## Question: which line of the 1S–1P doublet lies higher in an oblate HgSe dot?

I model the conduction electron of an HgSe dot as a particle in one isotropic parabolic band with an assumed effective mass $\mu$ of 0.08 free-electron masses. Spin is left out, and the surface is a hard wall. The dot is a spheroid with semi-axis $c$ = 3.8 nm along its symmetry axis $z$ and semi-axes $a$ = 4.1 nm across it, so it is oblate.

In a sphere the three 1P states share one energy. In the spheroid the 1S–1P intraband transition becomes a doublet. Which line is polarised along $z$, the higher or the lower one, and how large is the splitting to first order in the deformation?

## Answer

The $z$-polarised line is the higher one, by 36.1 meV in this model. Below, a wrong attempt comes first, because its one bad line reverses the order of the doublet without changing the size of the splitting.

### Conventions

Write the semi-axes as

$$a=R\left(1-\tfrac{\beta}{3}\right),\qquad c=R\left(1+\tfrac{2\beta}{3}\right).$$

Then $R=(2a+c)/3$ and $\beta=(c-a)/R$. Prolate means $\beta>0$ and oblate means $\beta<0$. Your dot has $R$ = 4.00 nm and $\beta$ = −0.0750.

The levels of the sphere of radius $R$ are $E_{nl}$, measured from the band edge, and $m$ is the angular momentum about $z$ in units of $\hbar$. In particular,

$$E_{1S}=\frac{\hbar^2\pi^2}{2\mu R^2},\qquad E_{1P}=\frac{\hbar^2x_1^2}{2\mu R^2},$$

where $x_1$ = 4.4934 is the first positive root of $\tan x=x$. This gives $E_{1S}$ = 294 meV and $E_{1P}$ = 601 meV.

The operator $z$ conserves $m$, while $x$ and $y$ change it by one. Since 1S has $m=0$, the transition to 1P with $m=0$ is polarised along $z$, and the transitions to $m=\pm1$ are polarised in the plane.

### A wrong attempt

**This attempt is wrong, and so is its answer.**

1. Map the spheroid onto the sphere with $x=(a/R)x'$, $y=(a/R)y'$, $z=(c/R)z'$.
2. Transform the momenta in the same way: $p_x=(a/R)p_x'$, $p_y=(a/R)p_y'$, $p_z=(c/R)p_z'$.
3. To first order the kinetic energy then changes by
$$H_1^{\text{wrong}}=-\frac{2\beta}{3}\,\frac{p'^2-3p_z'^2}{2\mu}.$$
4. In the 1P states, $\langle p_z'^2\rangle/\langle p'^2\rangle$ is $3/5$ for $m=0$ and $1/5$ for $m=\pm1$. Hence
$$\Delta E_{m=0}^{\text{wrong}}=+\tfrac{8}{15}\beta E_{1P},\qquad \Delta E_{m=\pm1}^{\text{wrong}}=-\tfrac{4}{15}\beta E_{1P}.$$

According to this, $m=0$ rises in a prolate dot and falls in an oblate one. Your $z$-polarised line would lie at 283 meV, below the in-plane line at 319 meV.

### The symptom

Ask what the moving wall does to the energy. To first order in $\beta$, the surface at polar angle $\theta$ moves outward by

$$\delta n=R\beta\left(\cos^2\theta-\tfrac13\right).$$

Hadamard's formula for a normalised hard-wall state, applied at fixed $m$, reads

$$\delta E=-\frac{\hbar^2}{2\mu}\oint|\partial_n\psi|^2\,\delta n\,dS .$$

For 1P with $m=0$, $|\partial_n\psi|^2$ is proportional to $\cos^2\theta$, so it is largest at the poles. With $\psi=f(r)Y_{10}$ the formula becomes

$$\delta E=-\frac{\hbar^2}{2\mu}f'(R)^2R^3\,\beta\left(\tfrac35-\tfrac13\right).$$

The prefactor follows from a uniform expansion. There $E\propto R^{-2}$, so the same formula requires $\hbar^2f'(R)^2R^3/(2\mu)=2E_{1P}$. Therefore

$$\delta E=-\tfrac{8}{15}\beta E_{1P}.$$

The attempt has the same magnitude with the opposite sign. In your oblate dot the poles move inward, against the part of the wall where this state presses hardest, so its energy must rise.

### The faulty line

The error is in step 2. Coordinates stretch by $c/R$, but derivatives shrink by that factor. The chain rule gives

$$\frac{\partial}{\partial z}=\frac{R}{c}\frac{\partial}{\partial z'},\qquad\text{so}\qquad p_z=\frac{R}{c}\,p_z',$$

and likewise $p_x=(R/a)p_x'$ and $p_y=(R/a)p_y'$. Using the inverse factors reverses every first-order term.

### The mended derivation

In the primed coordinates the wall is the sphere $r'=R$, and the Hamiltonian is

$$H=\frac{1}{2\mu}\left[\frac{R^2}{a^2}\left(p_x'^2+p_y'^2\right)+\frac{R^2}{c^2}p_z'^2\right].$$

With $R^2/a^2=1+2\beta/3+O(\beta^2)$ and $R^2/c^2=1-4\beta/3+O(\beta^2)$, the first-order term is

$$H_1=\frac{2\beta}{3}\,\frac{p'^2-3p_z'^2}{2\mu}.$$

Axial symmetry conserves $m$. If no other shell has the same energy $E_{nl}$, the first-order shift is therefore the expectation value of $H_1$ in the single state $nlm$.

Extend that state by zero outside the sphere. Because it vanishes at the wall, $\langle p_z'^2\rangle$ can be evaluated from its Fourier transform, which has the same angular factor $Y_{lm}$, now in the direction of the momentum. Hence $\langle p_z'^2\rangle=2\mu E_{nl}\langle\cos^2\theta\rangle_{lm}$.

The recurrence for $\cos\theta\,Y_{lm}$ contains $Y_{l+1,m}$ and $Y_{l-1,m}$. The sum of its squared coefficients is

$$\langle\cos^2\theta\rangle_{lm}=\frac{(l+1)^2-m^2}{(2l+1)(2l+3)}+\frac{l^2-m^2}{(2l-1)(2l+1)}=\frac{2l(l+1)-1-2m^2}{(2l-1)(2l+3)}.$$

Inserting this into $\langle H_1\rangle=\frac{2\beta}{3}E_{nl}\left(1-3\langle\cos^2\theta\rangle_{lm}\right)$ gives

$$\boxed{\Delta E_{nlm}=\frac{4\beta E_{nl}}{(2l-1)(2l+3)}\left[m^2-\frac{l(l+1)}{3}\right]}$$

For $l=0$ the shift vanishes. For any $l$ the bracket sums to zero over $m=-l,\dots,l$, so the centre of gravity of the shell stays put to first order. For 1P,

$$\Delta E_{m=0}=-\tfrac{8}{15}\beta E_{1P},\qquad \Delta E_{m=\pm1}=+\tfrac{4}{15}\beta E_{1P}.$$

Thus $m=0$ falls in a prolate dot and rises in an oblate one, in agreement with the wall argument.

### Size of the error in your dot

1S does not move to first order, so both lines are displaced from $E_{1P}-E_{1S}$ = 307 meV by the 1P shifts alone.

| Line | Correct (meV) | Wrong attempt (meV) | Misplacement (meV) |
|---|---:|---:|---:|
| $z$-polarised, $m=0$ | 331 | 283 | 48.1 too low |
| in-plane, $m=\pm1$ | 295 | 319 | 24.0 too high |

The correct separation, $z$-polarised minus in-plane, is

$$\Delta E_{m=0}-\Delta E_{m=\pm1}=-\tfrac45\beta E_{1P},$$

which is +36.1 meV here. The attempt gives the same number with a minus sign, so its signed separation is wrong by 72.1 meV, twice the splitting itself.

An unpolarised reading of the separation alone cannot reveal the slip, since both versions give the same magnitude. The polarisation of the upper line does: in this oblate model dot it is along $z$, the short axis.

The two lines of the doublet cross at the sphere, $\beta=0$, with the $z$-polarised one higher on the oblate side and lower on the prolate side. Plotted are their first-order transition energies against $\beta$, with $R$ held at 4.00 nm and $\mu$ at 0.08 free-electron masses; the vertical line marks your dot.

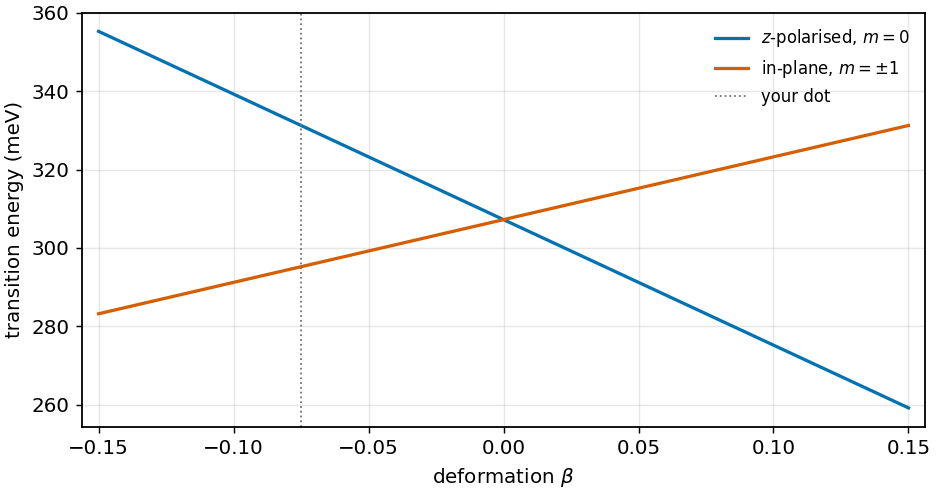

